Two ways of tabulating the repulsion between two electrons, spherical part only, on the same radial grid. The plain way puts $1/r_>$ at each pair of grid points, with $r_>$ the larger radius. The other gets its table $V_{ik}$ by solving Poisson's equation in a basis of piecewise cubics. The box is cut into three elements, each 1 bohr long. I plotted the relative difference between the tables to see where the extra work changes anything.

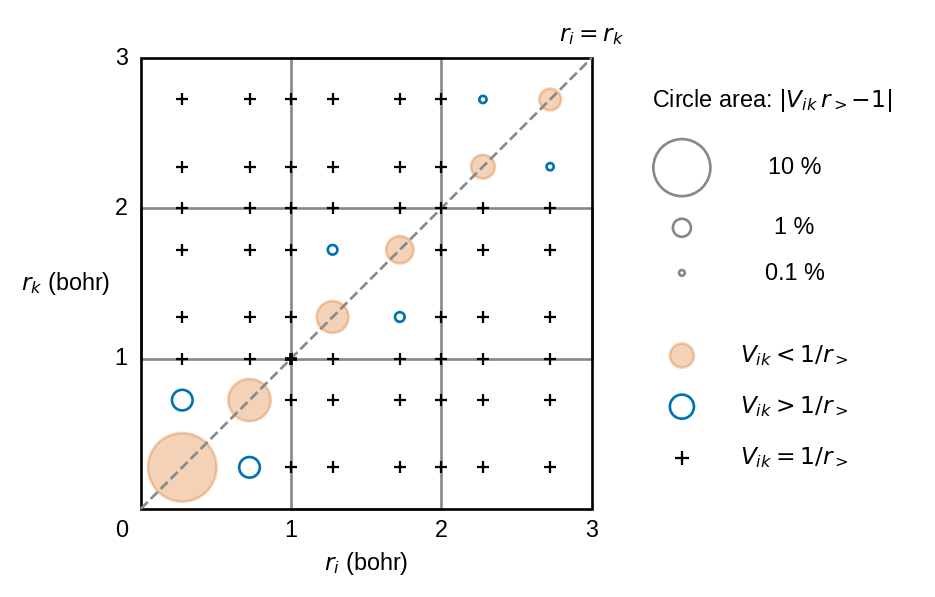

Most of the map is crosses: no difference at all. The circles sit only in the three square cells along the dashed line, where both electrons are in the same element. That makes sense. $1/r_>$ has a kink where the radii are equal, and only there does a cubic have something to smooth.

What I hadn't expected is the shrinking. The three elements are equally long and carry the same pattern of points, yet the orange circles get steadily smaller outward.

**Guess.** The smoothing is the same in every element, and only the yardstick changes. If the tables differ by $D/(r_i r_k)$, with $D$ a fixed length, the relative difference on the diagonal is $D/r$.

**Check by ruler.** On the axis scale, the 10 % key circle is about 0.38 bohr across. The orange circle at $r \approx 0.72$ bohr measures about 0.28, the outermost one about 0.15. Areas count, so

- $(0.28/0.38)^2 \times 10\,\% \approx 5.4\,\%$, times 0.72 bohr: $D \approx 0.039$ bohr
- $(0.15/0.38)^2 \times 10\,\% \approx 1.6\,\%$, times 2.72 bohr: $D \approx 0.042$ bohr

Same length, within my reading.

**Where it comes from.** Inside an element $[a,b]$ of length $h$, the kinked part of the problem is $(r_<-a)(b-r_>)/h$, where $r_<$ is the smaller radius. The interior points lie 0.2764 and 0.7236 bohr from the left edge, so on the diagonal this is $0.2764 \times 0.7236 = 0.200$ bohr. The cubics reproduce 0.160 of it, leaving $D = 0.040$ bohr. For the two different points of one element the kinked part is $0.2764^2 = 0.0764$ bohr and the cubics give 0.0800. They overshoot by 0.0036, hence the blue circles: opposite sign, and eleven times weaker in $D$.

So is the big circle in the corner the one to worry about? That depends on how much charge sits there. Try two electrons in a hydrogen 1s orbital, radial density $\rho = 4r^2e^{-2r}$. Each interior point carries the charge $q = \tfrac{5}{12}\rho(r)$ (the factor is the quadrature weight, in bohr), and its orange circle is worth $0.04\,q^2/r^2$ in energy:

| $r$ (bohr) | $q$ | contribution (mEh) |
|---|---|---|
| 0.2764 | 0.0733 | 2.81 |
| 0.7236 | 0.2053 | 3.22 |
| 1.2764 | 0.2114 | 1.10 |
| 1.7236 | 0.1576 | 0.33 |
| last two together | | 0.08 |

The largest circle doesn't make the largest contribution; its neighbour up the diagonal does. The orange circles add up to 7.5 mEh and the blue ones take back 0.7. The plain table therefore comes out about 6.9 mEh higher, or 0.19 eV. Against the exact repulsion of 0.625 Eh that is 1.1 %, far below what the corner circle alone suggests. (The orbital has a tail beyond 3 bohr, but adding more elements outside leaves these cells unchanged, and the tail adds next to nothing to the difference.)

**Would shorter elements help?** $D$ is proportional to $h$. So is the radius of the innermost point. Their ratio stays put, and the corner circle would keep its size on any refined grid of this kind. It would only move inward, to where there is less charge.

The energy does improve. Each element contributes as $h^3$, and there are $1/h$ of them, so the total should fall as $h^2$. Going from 1 to 0.25 bohr, I expect $6.9/16 = 0.43$ mEh. A full run at 0.25 bohr, in a 20 bohr box, has the plain table 0.40 mEh above the exact value. Good enough for a scaling from such a coarse grid. The Poisson table is off by $5.7\times10^{-5}$ mEh in the same run, so there practically the whole difference is the plain table's error.

**Scale, for cubics and the spherical part:**

- Electrons in different elements, or either one on an element edge: no difference.
- Same element, different points: about a tenth of the total for 1s, with opposite sign. Fine to drop in a rough estimate.
- Same point: this is the effect that counts. It is $0.04\,h/r$, so it drops below 1 % once $r$ exceeds four element lengths.
- Energy: about 1 % of the 1s repulsion at $h = 1$ bohr, under 0.1 % at 0.25 bohr.

Note to self: judge the tables by energies of smooth densities, as here. A single $V_{ik}$ is a quadrature entry and needn't match the exact repulsion between two basis functions.